\section*{Superlinear channel heating and the conduction power limit}

A transistor channel dissipates a power $P$, and the heat flows through a solid to a base plate held at the absolute temperature $T_0$. Let the thermal conductivity of the solid fall with temperature as
\begin{equation}\label{eq:k}
k(T)=k_0\left(\frac{T_0}{T}\right)^{n},\qquad n>1 .
\end{equation}
The steady channel temperature is then
\begin{equation}\label{eq:main}
T_c=T_0\left[1-(n-1)\frac{PR_0}{T_0}\right]^{-1/(n-1)},
\end{equation}
where $R_0$ is the thermal resistance that the same structure would have at the constant conductivity $k_0$. The bracket vanishes at
\begin{equation}\label{eq:pmax}
P_{\max}=\frac{T_0}{(n-1)R_0},
\end{equation}
and no steady state exists for $P\ge P_{\max}$. We derive these statements for one node joined to the base plate by one link, evaluate them for a model of a GaN radio-frequency amplifier, add a second node, and then prove them for a body of any shape.

\subsection*{Premises}

\begin{enumerate}
\item Heat moves by conduction according to Fourier's law, $\mathbf q=-k\nabla T$, with $\mathbf q$ the heat flux and $k$ a scalar.
\item Equation~\eqref{eq:k} holds at every $T\ge T_0$ with one exponent $n$. Thus $k_0$ is the conductivity at the temperature of the base plate.
\item The face that touches the base plate is at $T_0$ for every $P$. No heat leaves through any other face, and the temperature is continuous inside the solid.
\item The power $P\ge0$ is prescribed and constant in time, and its distribution in space does not depend on temperature. For an amplifier, $P$ is the dissipated heat averaged over the signal cycle.
\end{enumerate}
By a steady state we mean a time-independent temperature that is finite everywhere.

\subsection*{One node and one link}

The channel is a single node at temperature $T_c$. The link is a conductor that runs from the node at $r=a$ to the base plate at $r=b$. Its cross-sections are isothermal and have area $A(r)$, and $r$ measures distance normal to them. In a steady state the whole power crosses each section:
\begin{equation}\label{eq:fourier}
P=-k(T)\,A(r)\,\frac{dT}{dr}.
\end{equation}
Dividing by $A$ and integrating from $a$ to $b$ separates the geometry from the material:
\begin{equation}\label{eq:link}
P\,\Gamma=\int_{T_0}^{T_c}k(T)\,dT,\qquad \Gamma=\int_a^b\frac{dr}{A(r)} .
\end{equation}
A constant conductivity $k_0$ would give $T_c-T_0=P\Gamma/k_0$, which identifies $R_0=\Gamma/k_0$. For the conductivity~\eqref{eq:k} we define the Kirchhoff variable
\begin{equation}\label{eq:theta}
\theta(T)=\frac{1}{k_0}\int_{T_0}^{T}k(T')\,dT'
=\theta_\infty\left[1-\left(\frac{T_0}{T}\right)^{n-1}\right],
\qquad \theta_\infty=\frac{T_0}{n-1}.
\end{equation}
Equation~\eqref{eq:link} now reads $\theta(T_c)=PR_0$. In words, $\theta$ is the temperature rise that the same power would produce at constant conductivity.

The function $\theta(T)$ increases strictly from zero at $T_0$ and stays below $\theta_\infty$, which it approaches as $T\to\infty$. For $0\le\theta<\theta_\infty$ it therefore has the inverse
\begin{equation}\label{eq:inv}
\mathcal T(\theta)=T_0\left(1-\frac{\theta}{\theta_\infty}\right)^{-1/(n-1)} .
\end{equation}
Inserting $\theta=PR_0$ gives Eq.~\eqref{eq:main}. If $PR_0\ge\theta_\infty$, no finite temperature satisfies the link equation, and this is the limit~\eqref{eq:pmax}. It can be written as
\begin{equation}\label{eq:area}
P_{\max}=\frac{\theta_\infty}{R_0}=\frac{1}{\Gamma}\int_{T_0}^{\infty}k(T)\,dT .
\end{equation}
The link carries a power proportional to the area under the conductivity curve between its two end temperatures. For $n>1$ the whole area above $T_0$ is finite, so the power is bounded however hot the node becomes. For $n\le1$ the integral diverges and every power has a steady state; at $n=1$ it is $T_c=T_0\exp(PR_0/T_0)$.

\subsection*{Why the heating is superlinear}

Vary the power and the base-plate temperature while keeping the curve $k(T)$ fixed. Equation~\eqref{eq:link} gives $k(T_c)\,dT_c=\Gamma\,dP+k(T_0)\,dT_0$, and hence
\begin{equation}\label{eq:slope}
\frac{\partial T_c}{\partial P}=R_0\left(\frac{T_c}{T_0}\right)^{n},\qquad
\frac{\partial T_c}{\partial T_0}=\left(\frac{T_c}{T_0}\right)^{n}.
\end{equation}
An added watt thus meets the resistance $\Gamma/k(T_c)$, set by the conductivity at the hot end. The second derivative, $\partial^2T_c/\partial P^2=n(R_0^2/T_0)(T_c/T_0)^{2n-1}$, is positive. The curve $T_c(P)$ is therefore strictly convex and lies above its tangent $T_0+PR_0$ for all $P>0$. Differentiating once more and evaluating the derivatives at $P=0$ gives the expansion
\begin{equation}
T_c-T_0=PR_0\left[1+\frac n2\,\frac{PR_0}{T_0}
+\frac{n(2n-1)}{6}\left(\frac{PR_0}{T_0}\right)^{2}+\dots\right].
\end{equation}

Because the product $k_0T_0^{\,n}$ is fixed for a given curve $k(T)$, the resistance $R_0$ grows as $T_0^{\,n}$ and $P_{\max}$ falls as $T_0^{\,1-n}$ when the base plate is warmed.

If the channel must stay at or below a ceiling $T_{\rm lim}$, the largest allowed power follows from the link equation:
\begin{equation}\label{eq:lim}
P_{\rm lim}=\frac{\theta(T_{\rm lim})}{R_0}
=P_{\max}\left[1-\left(\frac{T_0}{T_{\rm lim}}\right)^{n-1}\right].
\end{equation}
It lies below $P_{\max}$ for every finite ceiling. Its ratio to the constant-conductivity value $(T_{\rm lim}-T_0)/R_0$ is $\theta(T_{\rm lim})/(T_{\rm lim}-T_0)$, in which the geometry has cancelled.

\subsection*{Numbers for one gate finger}

We model one gate finger of a GaN amplifier as half of a cylindrical shell of length $W$. The heat enters through the inner surface, of radius $a$. The outer surface, of radius $b$, is held at the base-plate temperature $T_0=358$~K, and the flat faces are adiabatic. The flow is radial, with $A(r)=\pi rW$, so
\begin{equation}\label{eq:cyl}
R_0=\frac{\ln(b/a)}{\pi k_0W}.
\end{equation}
The assumed dimensions are $a=0.5\,\mu$m, $b=100\,\mu$m and $W=100\,\mu$m.

For the conductivity we take the compiled lattice value of wurtzite GaN, $k_{\rm ref}=210$~W/(m\,K) at $T_{\rm ref}=300$~K (Toher 2017), treat it as isotropic, and continue it in temperature with an assumed exponent $n=1.5$. All results below rest on these assumptions and belong to the model. The conductivity must first be referred to the base plate:
\begin{equation}
k_0=k_{\rm ref}\left(\frac{T_{\rm ref}}{T_0}\right)^{n}=161\ \mathrm{W/(m\,K)} .
\end{equation}
This gives $R_0=105$~K/W, $\theta_\infty=716$~K and $P_{\max}=6.84$~W, or 68.4~W per millimetre of finger. With $n=3/2$, Eq.~\eqref{eq:main} becomes
\begin{equation}
T_c=\frac{T_0}{(1-P/P_{\max})^{2}} .
\end{equation}
At half the limiting power the channel is at $4T_0$, where constant conductivity would give $2T_0$. The table follows the finger through three doublings of the power.

\begin{center}
\begin{tabular}{ccccc}
$P$ (W) & $P/P_{\max}$ & $T_0+PR_0$ (K) & $T_c$ (K) & $\partial T_c/\partial P$ (K/W)\\ \hline
0.25 & 0.0366 & 384 & 386 & 117\\
0.5 & 0.0731 & 410 & 417 & 131\\
1 & 0.146 & 463 & 491 & 168\\
2 & 0.292 & 567 & 715 & 296
\end{tabular}
\end{center}

The first doubling multiplies the rise $T_c-T_0$ by 2.12 and the last by 2.68. At 1~W the channel warms by 1.61~K for each kelvin added to the base plate. Cooling the base plate to 300~K would raise the limit to 7.47~W. For a chosen ceiling of 473~K, Eq.~\eqref{eq:lim} allows 0.889~W, which is 0.809 of the constant-conductivity value of 1.10~W.

How far below the limit does the falling conductivity begin to matter? The plot compares Eq.~\eqref{eq:main} for this finger, at $T_0=358$~K, $n=1.5$ and $R_0=105$~K/W, with its tangent $T_0+PR_0$ and with the expansion through $P^3$. The full curve already lies above the tangent where it crosses the ceiling, at 0.889~W, and at half the limiting power it reaches 1432~K against 716~K for the tangent, with the expansion also falling short.

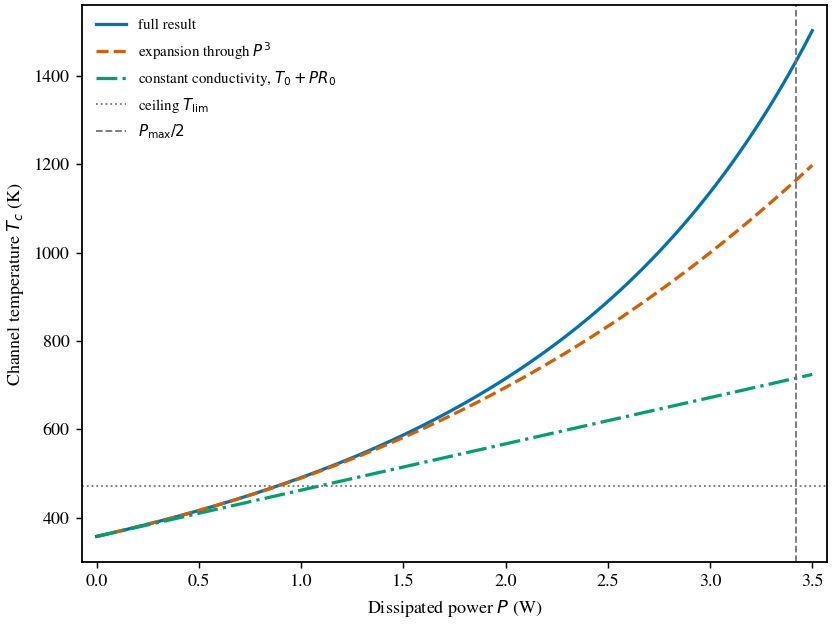

\subsection*{What happens at and above the limit}

Give the node a constant heat capacity $C$, and let the link store no heat, so that it carries $\theta(T_c)/R_0$ at each instant. If the power is switched on at $t=0$ with $T_c=T_0$, the energy balance of the node is
\begin{equation}\label{eq:time}
C\,\frac{dT_c}{dt}=P-\frac{\theta(T_c)}{R_0}
=P-P_{\max}+P_{\max}\left(\frac{T_0}{T_c}\right)^{n-1}.
\end{equation}
For $P<P_{\max}$ the right side decreases with $T_c$ and changes sign at the value~\eqref{eq:main}, so the node approaches that value and the steady state is stable. Linearising about it gives the relaxation time $\tau=CR_0(T_c/T_0)^n$, which diverges as $P\to P_{\max}$.

At $P=P_{\max}$ the variables separate, and
\begin{equation}
T_c(t)=T_0\left(1+\frac{nP_{\max}t}{CT_0}\right)^{1/n}.
\end{equation}
For $P>P_{\max}$ the heating rate lies between $(P-P_{\max})/C$ and $P/C$. In both cases the temperature is finite at each finite time and grows without bound, because the node stores the heat that the link cannot carry.

\subsection*{Two nodes: a finger and its neighbour}

A second node shows what $R_0$ means when there is more than one source. Let nodes 1 and 2 receive the powers $P_1$ and $P_2$. Each is joined to the base plate by a link of resistance $R_a$, and they are joined to each other by a link of resistance $R_x$, both evaluated at $k_0$. Integrating Eq.~\eqref{eq:fourier} along the cross link shows that it carries $(\theta_1-\theta_2)/R_x$ from node 1 to node 2, where $\theta_i=\theta(T_i)$. The balances are linear in the Kirchhoff variables:
\begin{equation}
P_1=\frac{\theta_1}{R_a}+\frac{\theta_1-\theta_2}{R_x},\qquad
P_2=\frac{\theta_2}{R_a}+\frac{\theta_2-\theta_1}{R_x}.
\end{equation}
Their sum gives $\theta_1+\theta_2=R_a(P_1+P_2)$, and their difference gives $\theta_1-\theta_2=R_aR_x(P_1-P_2)/(2R_a+R_x)$. Hence $\theta_1=R_sP_1+R_mP_2$ and $\theta_2=R_mP_1+R_sP_2$, with the self and mutual resistances
\begin{equation}
R_s=\frac{R_a(R_a+R_x)}{2R_a+R_x},\qquad R_m=\frac{R_a^2}{2R_a+R_x}.
\end{equation}
The temperatures are $T_i=\mathcal T(\theta_i)$, and a steady state requires both $\theta_i$ to be below $\theta_\infty$.

Let node 1 take a fixed share $\sigma\ge1/2$ of the total power $P$. Since $R_s>R_m$, we have $\theta_1\ge\theta_2$, and node 1 obeys Eqs.~\eqref{eq:main} and~\eqref{eq:pmax} with
\begin{equation}
R_0=\sigma R_s+(1-\sigma)R_m .
\end{equation}
The hotter node thus sets the limit. If node 2 is idle, its temperature tends to the finite value $T_0(1-R_m/R_s)^{-1/(n-1)}$ while that of node 1 diverges.

For numbers, take $R_a$ equal to the resistance~\eqref{eq:cyl} of the finger above and assume $R_x=3\,R_a$. Then $R_s=83.8$~K/W and $R_m=20.9$~K/W. With node 2 idle the limit is 8.55~W, and node 2 tends to 636~K as it is approached.

A power of 1~W in node 1 alone raises node 1 by 101.1~K. The same power in node 2 alone raises node 1 by 21.9~K. With both on, the rise is 133.1~K, which exceeds the sum of the separate rises, 123.0~K. The excess follows from the fact that $\mathcal T(\theta)-T_0$ is strictly convex and vanishes at $\theta=0$. Contributions of several sources must therefore be added in $\theta$ and converted to temperature afterwards.

\subsection*{The general statement}

Let the solid be a bounded, connected body. The conductivity $k_0$ may now depend on position, as in a stack of layers, provided that $n$ is the same throughout. Heat is generated inside with density $Pf(\mathbf r)$ and enters through the free surface with flux $Pg(\mathbf r)$. The functions $f$ and $g$ are non-negative, and their integrals add up to one. The steady temperature obeys $-\nabla\cdot(k\nabla T)=Pf$.

The closed form of $\theta$ in Eq.~\eqref{eq:theta} does not contain $k_0$. Hence $\theta$ is continuous wherever $T$ is, and the chain rule gives $k\nabla T=k_0\nabla\theta$ in each layer. The problem becomes
\begin{equation}\label{eq:linear}
-\nabla\cdot(k_0\nabla\theta)=Pf,\qquad
k_0\,\partial_\nu\theta=Pg\ \text{ on the free surface},\qquad
\theta=0\ \text{ on the base plate},
\end{equation}
where $\partial_\nu$ is the derivative along the outward normal. This is the linear conduction problem at conductivity $k_0$. Its solution is unique: by Green's identity the difference $\delta$ of two solutions satisfies $\int k_0|\nabla\delta|^2\,dV=0$, so $\delta$ is constant, and it vanishes on the base plate. Therefore $\theta=Pu(\mathbf r)$, where $u$ is the temperature rise per unit power at conductivity $k_0$. We take sources for which $u$ is continuous up to the surface. The maximum principle gives $u\ge0$, and we define
\begin{equation}
R_0=\max_{\mathbf r}u(\mathbf r).
\end{equation}

If $PR_0<\theta_\infty$, Eq.~\eqref{eq:inv} can be applied at every point, and $T(\mathbf r)=\mathcal T(Pu(\mathbf r))$ is the unique steady state. Since $\mathcal T$ is increasing, the hottest point is the maximum of $u$ at every power, and its temperature is given by Eq.~\eqref{eq:main}.

If $PR_0\ge\theta_\infty$, suppose that a steady state existed. Its Kirchhoff variable would be below $\theta_\infty$ everywhere. It would also solve Eq.~\eqref{eq:linear} and so equal $PR_0$ at the maximum of $u$, which is a contradiction. This proves the limit~\eqref{eq:pmax} for the body, with $T_c$ understood as the peak temperature.

\subsection*{A row of fingers compared with the small models}

As a body in which the heat spreads in two dimensions, take a slab of the same model GaN with the base plate at $z=0$. On its top face $z=H$ lies an infinite row of strips of width $w$ and pitch $s$. Each strip has length $W$ and injects the power $P$ uniformly, and the slab ends adiabatically at the ends of the strips. By symmetry no heat crosses the planes midway between strips, so one cell $|x|\le s/2$ is a body of the kind just treated.

With $\kappa_j=2\pi j/s$ and $\varphi=\pi w/s$, the flux per unit power has the cosine series
\begin{equation}
g(x)=\frac{1}{Ws}\left[1+2\sum_{j=1}^{\infty}\frac{\sin j\varphi}{j\varphi}\cos\kappa_jx\right].
\end{equation}
Matching each term with a harmonic function that vanishes at $z=0$ gives
\begin{equation}
u(x,z)=\frac{1}{k_0Ws}\left[z+2\sum_{j=1}^{\infty}\frac{\sin j\varphi}{j\varphi}\,
\frac{\sinh\kappa_jz}{\kappa_j\cosh\kappa_jH}\cos\kappa_jx\right].
\end{equation}
The maximum of $u$ lies on the heated face. Since $g$ does not increase from $x=0$ to $x=s/2$, the maximum principle applied to $\partial u/\partial x$ places it at the middle of the strip:
\begin{equation}
R_0=u(0,H)=\frac{1}{k_0W}\left[\frac Hs+\frac{1}{\pi\varphi}
\sum_{j=1}^{\infty}\frac{\sin j\varphi}{j^2}\tanh\kappa_jH\right].
\end{equation}
To evaluate the sum we use $\sum_j j^{-2}\sin j\varphi=-\int_0^\varphi\ln[2\sin(v/2)]\,dv$ and subtract the series that carries the factor $1-\tanh\kappa_jH$, whose terms fall exponentially. We assume $w=1\,\mu$m, $s=50\,\mu$m and $H=100\,\mu$m, with $W$ as before.

The table compares the three structures, with powers counted per driven finger and $P_{\rm lim}$ taken for the ceiling of 473~K.

\begin{center}
\begin{tabular}{lcccc}
Structure & $R_0$ (K/W) & $P_{\max}$ (W) & $P_{\rm lim}$ (W) & $T_c$ at 1 W (K)\\ \hline
One node & 105 & 6.84 & 0.889 & 491\\
Two nodes, one idle & 83.8 & 8.55 & 1.11 & 459\\
Row of strips & 199 & 3.61 & 0.469 & 686
\end{tabular}
\end{center}

The resistances differ, but each structure reaches the ceiling at the same fraction of its own limit, $P_{\rm lim}/P_{\max}=0.130$. Under the four premises, the peak temperature of a body follows the one-node curve
\begin{equation}
\frac{T_c}{T_0}=\left(1-\frac{P}{P_{\max}}\right)^{-1/(n-1)},
\end{equation}
and the shape of the body and of its source enters through the single number $R_0$. One linear calculation at conductivity $k_0$ supplies that number, and a single link with this resistance then reproduces the peak temperature at every power below the limit, as well as the limit itself.